## Two unknowns from two fringe visibilities

An ArF dry scanner has vacuum wavelength $\lambda=$ 193 nm and numerical aperture $\mathrm{NA}=$ 0.93. Its Köhler source is a uniform, incoherent disc of unknown coherence factor $\sigma$. Two identical, point-like pinholes in the mask produce fringes on a uniform incoherent background of unknown strength.

These readings were made for the exercise. Separations $d$ are in wafer-scale units: mask distance divided by the reduction factor.

| $d$ / nm | visibility $V$ |
|---|---|
| $d_1=$ 80 | $V_1=$ 0.689 |
| $d_2=$ 160 | $V_2=$ 0.233 |

Each $V$ has an independent standard uncertainty $u=$ 0.005. The visibility has no zero between $d=0$ and $d_2$. Take the light as scalar and quasi-monochromatic, and $\lambda$, $\mathrm{NA}$ and $d$ as error-free.

### Step 1: coherence at the mask

**Predict:** which source property fixes the coherence between the pinholes?

Each source point sends a plane wave to the mask. Let $\mathbf s$ be its pupil coordinate, with $|\mathbf s|=1$ at the lens pupil's edge. Between the pinholes its phase differs by $2\pi\,\mathrm{NA}\,\mathbf s\cdot\mathbf d/\lambda$. Source points are mutually incoherent, so their contributions to the mutual intensity add. Dividing by the intensity gives

$$\mu(d)=\frac{1}{\pi\sigma^2}\int_{|\mathbf s|\le\sigma}e^{2\pi i\,\mathrm{NA}\,\mathbf s\cdot\mathbf d/\lambda}\,d^2s=\frac{2J_1(v)}{v},\qquad v=\frac{2\pi\sigma\,\mathrm{NA}\,d}{\lambda}.$$

The source's shape and size fix $\mu$.

### Step 2: remove the background

Let each pinhole alone give intensity $I_p$, and let the background be $B$. The fringe extremes are $2I_p(1\pm\mu)+B$ for $\mu>0$, hence

$$V=\frac{\mu}{1+b},\qquad b=\frac{B}{2I_p}.$$

**Predict:** which combination of readings is free of $b$?

The ratio. Since $d_2=2d_1$, we have $v_2=2v_1$ and

$$\frac{V_2}{V_1}=\frac{J_1(2v_1)}{2J_1(v_1)}.$$

Is the root unique? With $j_n$ the positive zeros of $J_1$, the product formula for $J_1$ turns the right side into a product of factors $(1-4t_n)/(1-t_n)$, where $t_n=v_1^2/j_n^2$. Each factor has derivative $-3/(1-t_n)^2$ in $t_n$. Before the first zero, $2v_1<j_1$, all factors are positive and falling, so the ratio falls from 1 to 0 and there is one root, $v_1=$ 1.454. It gives

$$\sigma=\frac{\lambda v_1}{2\pi\,\mathrm{NA}\,d_1},\qquad b=\frac{2J_1(v_1)}{v_1V_1}-1,$$

that is, $\sigma=$ 0.6002 and $b=$ 0.100.

### Step 3: carry the errors through

**Predict:** does the same reading dominate both uncertainties?

Write $e_i=\delta V_i/V_i$ and $G_i=v_iJ_2(v_i)/J_1(v_i)$. Because $d\ln\mu/d\ln v=-G$, to first order

$$e_i=-G_i\frac{\delta\sigma}{\sigma}-\frac{\delta b}{1+b}.$$

Solving the pair,

$$\frac{\delta\sigma}{\sigma}=\frac{e_1-e_2}{G_2-G_1},\qquad \frac{\delta b}{1+b}=\frac{G_1e_2-G_2e_1}{G_2-G_1}.$$

Here $G_1=$ 0.582 and $G_2=$ 3.77. Independent errors add in quadrature:

$$u_\sigma=\frac{\sigma u}{G_2-G_1}\sqrt{\frac1{V_1^2}+\frac1{V_2^2}},\qquad u_b=\frac{(1+b)u}{G_2-G_1}\sqrt{\frac{G_2^2}{V_1^2}+\frac{G_1^2}{V_2^2}}.$$

These are $u_\sigma=$ 0.0043 and $u_b=$ 0.010. The answer is no: $V_2$ contributes more to $u_\sigma$, and $V_1$ more to $u_b$.

### Step 4: locate the coherence zero

**Predict:** does $b$ shift the first zero of visibility?

It rescales $V$ without moving its zeros. The first positive zero of $J_1$, $j_1=$ 3.83, gives

$$d_0=\frac{j_1}{2\pi}\,\frac{\lambda}{\sigma\,\mathrm{NA}},$$

with prefactor $j_1/2\pi=$ 0.610 and $u_{d_0}/d_0=u_\sigma/\sigma$.

The separation $d$ is varied in the plot, with $\lambda=$ 193 nm, $\mathrm{NA}=$ 0.93 and $\sigma=$ 0.6002 held fixed; one curve shows the visibility with the background $b=$ 0.100, the other without it. The curve with background passes through both readings, and both curves reach zero at the same $d_0$.

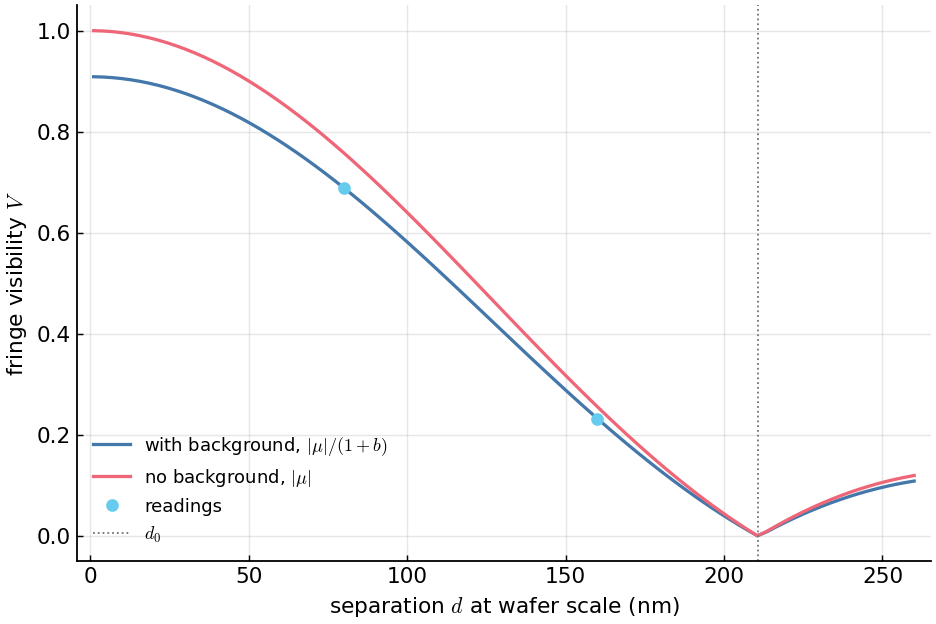

**Result:** $\sigma=$ 0.6002 ± 0.0043, $b=$ 0.100 ± 0.010, and $d_0=$ 210.8 ± 1.5 nm at wafer scale.